\section*{Response of a shared OR bus in sunlight}

A macropixel has $N=8$ avalanche cells on one OR line. The cells fire as independent stationary Poisson processes, each with a rate $r$ proportional to the light level; dark counts and cell dead time are set to zero. The line is high whenever a firing has occurred within the last $w=2$~ns, and an ideal counter registers every rising edge. Direct sunlight is represented by an assumed $r=100$~MHz, so the numbers below belong to this model.

\paragraph{Question.}
In which direction, and by what factor, does the counted rate change if (a) the light is doubled, (b) the light is halved, (c) the light is cut to a quarter, (d) the number of cells is doubled at fixed $r$, (e) the pulse width is halved, or (f) the cells are divided equally between two lines whose counts are added?

\paragraph{Edge rate.}
The merged firings form a Poisson process of rate $Nr$. A firing makes a rising edge when the preceding interval $w$ is empty, which has probability $e^{-Nrw}$. The mean edge rate is therefore
\begin{equation}
m=Nr\,e^{-x},\qquad x=Nrw,
\label{eq:rate}
\end{equation}
where $x$ is the load. Its logarithmic sensitivities are
\begin{equation}
\frac{\partial\ln m}{\partial\ln r}=\frac{\partial\ln m}{\partial\ln N}=1-x,
\qquad
\frac{\partial\ln m}{\partial\ln w}=-x.
\label{eq:slope}
\end{equation}
At fixed $w$ the rate rises for $x<1$ and falls for $x>1$, so it has the ceiling
\begin{equation}
m_{\max}=\frac{1}{ew}\quad\text{at}\quad Nr=\frac{1}{w},
\label{eq:max}
\end{equation}
whatever $N$ is. Here $x=1.60$ and $m=162$~MHz: the line operates beyond its maximum of $184$~MHz.

\paragraph{Reasoning.}
Since $x>1$, additional firings remove more edges by merging pulses than they create. Changes (a) and (d) thus lower the count, and by the same factor, because both double $Nr$.

Changes (b) and (c) carry the load across the maximum, so the local slope does not settle their sign. Halving the light halves the firings but multiplies the probability of an empty interval by $e^{x/2}$, a net gain if $x>2\ln2=1.39$. Quartering it gives a gain if $e^{3x/4}>4$, that is, if $x>\tfrac43\ln4=1.85$. The present load lies between these thresholds: (b) raises the count and (c) lowers it. By Eq.~\eqref{eq:max}, the gain in (b) cannot exceed the factor $m_{\max}/m=1.14$.

Changes (e) and (f) keep all firings and halve the load per line. Both raise the count, to twice the value reached in (b).

\paragraph{Calculation.}
Multiplying $Nr$ by $k$ and $w$ by $s$ in Eq.~\eqref{eq:rate} gives the new rate $m'$ of one line:
\begin{equation}
\frac{m'}{m}=k\,e^{(1-ks)x}.
\label{eq:ratio}
\end{equation}
Case (f) is the sum of two lines, each with $k=1/2$ and $s=1$. The table lists rates and ceilings summed over the lines.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Load per line & Rate (MHz) & Factor & Ceiling (MHz)\\
\hline
(a) light doubled & 3.20 & 65.2 & $2e^{-x}=0.404$ & 184\\
(b) light halved & 0.800 & 180 & $\tfrac12e^{x/2}=1.11$ & 184\\
(c) light quartered & 0.400 & 134 & $\tfrac14e^{3x/4}=0.830$ & 184\\
(d) cells doubled & 3.20 & 65.2 & $2e^{-x}=0.404$ & 184\\
(e) width halved & 0.800 & 359 & $e^{x/2}=2.23$ & 368\\
(f) two lines & 0.800 & 359 & $e^{x/2}=2.23$ & 368\\
\hline
\end{tabular}
\end{center}

An attenuator of transmission $1/x=0.625$ brings the original line to its ceiling. Halving the width or splitting the line doubles the ceiling itself, and here either change yields a rate above the original maximum.

The maximum of the counted rate against $r$ moves to half the light at the same height when the cells are doubled (d), and to twice the light at twice the height when the width is halved (e) or the line is split (f). On the curve of the original line, with $N=8$ and $w=2$~ns, the points mark (c), (b) and (a) from left to right. Only (b) lies above the present rate of $162$~MHz, which belongs to the assumed sunlight, $r=100$~MHz.

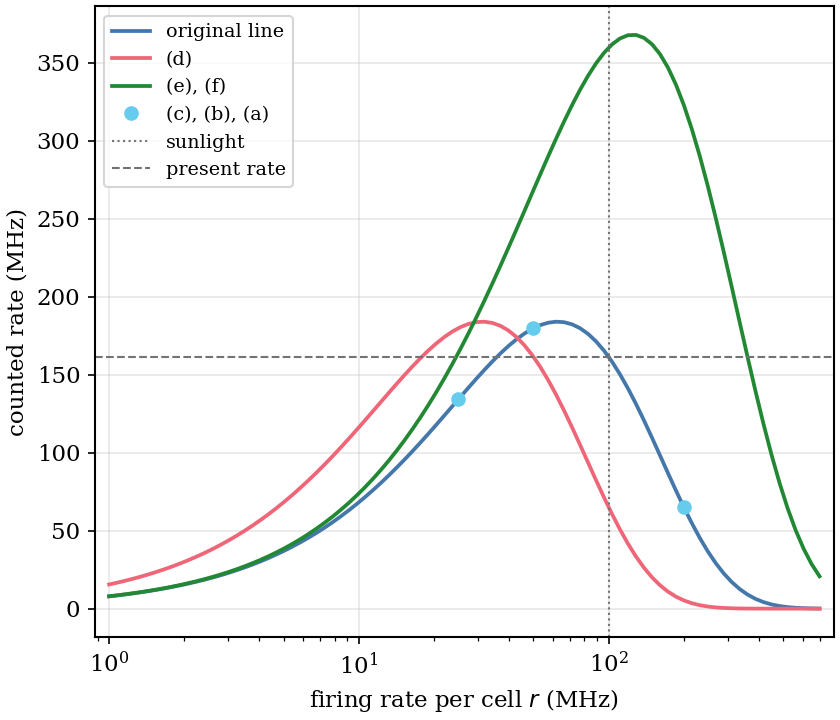

